# Three ways to remove a triplet

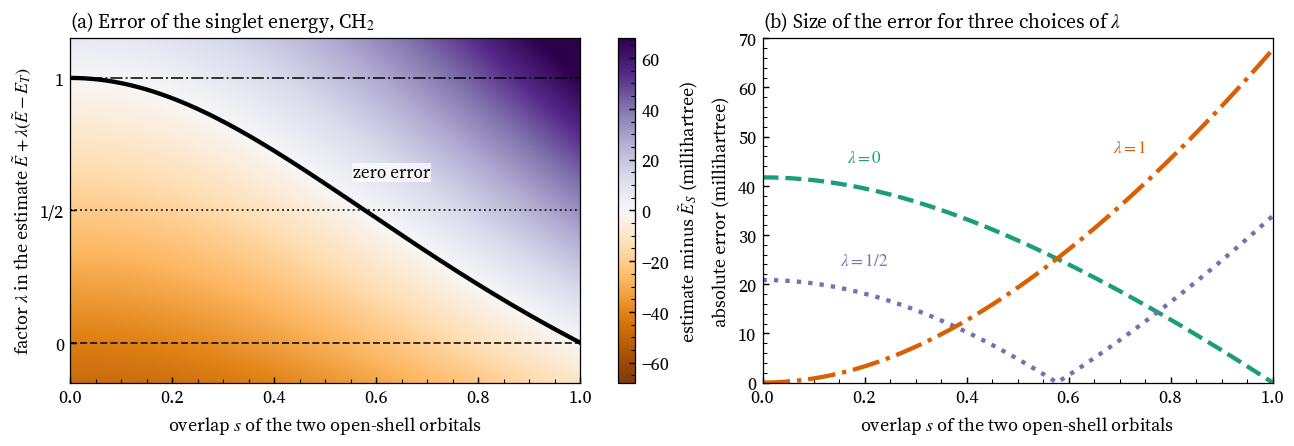

Put a spin-up electron in orbital $a$ and a spin-down electron in another orbital whose overlap with $a$ is $s$. This single determinant, with energy $\tilde E$, is generally part singlet and part triplet. We want $\tilde E_S$, the energy of its singlet part alone. The estimates in the figure add a correction to $\tilde E$:

$$\tilde E+\lambda(\tilde E-E_T),$$

where $E_T$ is the energy of the triplet. Which $\lambda$ should we use: 0, 1/2 or 1?

## The error in one line

Split the spin-down orbital into a piece along $a$, with weight $s^2$, and a piece along an orbital $b$ orthogonal to $a$, with weight $1-s^2$. Two opposite spins in $a$ and $b$ are half singlet, half triplet. Two electrons both in $a$ are a pure singlet. The triplet weight is therefore $w=(1-s^2)/2$.

A Hamiltonian without spin operators does not couple singlet to triplet, so the energies simply average:

$$\tilde E=wE_T+(1-w)\tilde E_S .$$

Solving for the singlet gives

$$\tilde E_S=\tilde E+\lambda^*(\tilde E-E_T),\qquad \lambda^*=\frac{w}{1-w}=\frac{1-s^2}{1+s^2}.$$

Subtract this from the estimate:

$$\text{error}=(\lambda-\lambda^*)\,(\tilde E-E_T).$$

The first factor contains only the overlap. Everything about the particular molecule sits in the second, which is the same for all three choices. So the best choice is whichever $\lambda$ lies nearest to $\lambda^*$, the black curve in panel (a).

## Testing it on methylene

The figure uses Hartree–Fock energy expressions for CH₂ at one fixed geometry, with orbitals optimized for the triplet and the overlap set by hand.

**Where the winner changes.** The best choice switches when $\lambda^*$ is midway between two candidates, at 3/4 and at 1/4. Inverting the formula gives $s^2=(1-\lambda^*)/(1+\lambda^*)$, hence

$$s=\sqrt{1/7}\approx0.38,\qquad s=\sqrt{3/5}\approx0.77 .$$

In panel (b), follow the lowest curve from left to right. It changes its line style at these two overlaps, and the order of the styles tells you which $\lambda$ to use in each range.

**Where two choices tie and the third is exact.** At $\lambda^*=1/2$, the choices 0 and 1 miss by equal amounts in opposite directions. The dashed and dash-dotted curves must therefore cross directly above the point where the dotted curve touches zero. They do, at $s=\sqrt{1/3}\approx0.58$. Panel (a) supplies the signs: at this overlap the lower guide line runs through orange, an estimate too low, and the upper one through purple, too high.

**How high the crossing is.** Since $\lambda^*$ stays between 0 and 1, the dashed and dash-dotted heights add up to $\tilde E-E_T$ at every overlap. At the left edge the sum is about 42 millihartree, at the right edge about 68. In CH₂, reflection in the molecular plane reverses $b$ but not $a$, so the two pieces of the determinant contribute to the energy without a cross term, and $\tilde E-E_T$ is linear in $s^2$. At $s^2=1/3$ it should have covered a third of the way:

$$42+\frac{68-42}{3}\approx51\ \text{millihartree}.$$

Double the height of the crossing in panel (b) and compare.

## Choosing

If the overlap is unknown, compare the highest point of each curve: $\lambda=1/2$ has the smallest worst error of the three, although it is exact at only one overlap. Usually, though, the overlap need not stay unknown. A triplet has $\langle\hat S^2\rangle=2$ and a singlet has 0, so the determinant has $\langle\hat S^2\rangle=2w=1-s^2$. As long as the remaining electrons form a closed shell, that one number fixes the factor:

$$\lambda^*=\frac{\langle\hat S^2\rangle}{2-\langle\hat S^2\rangle}.$$

Using it moves you from the three horizontal lines onto the black curve.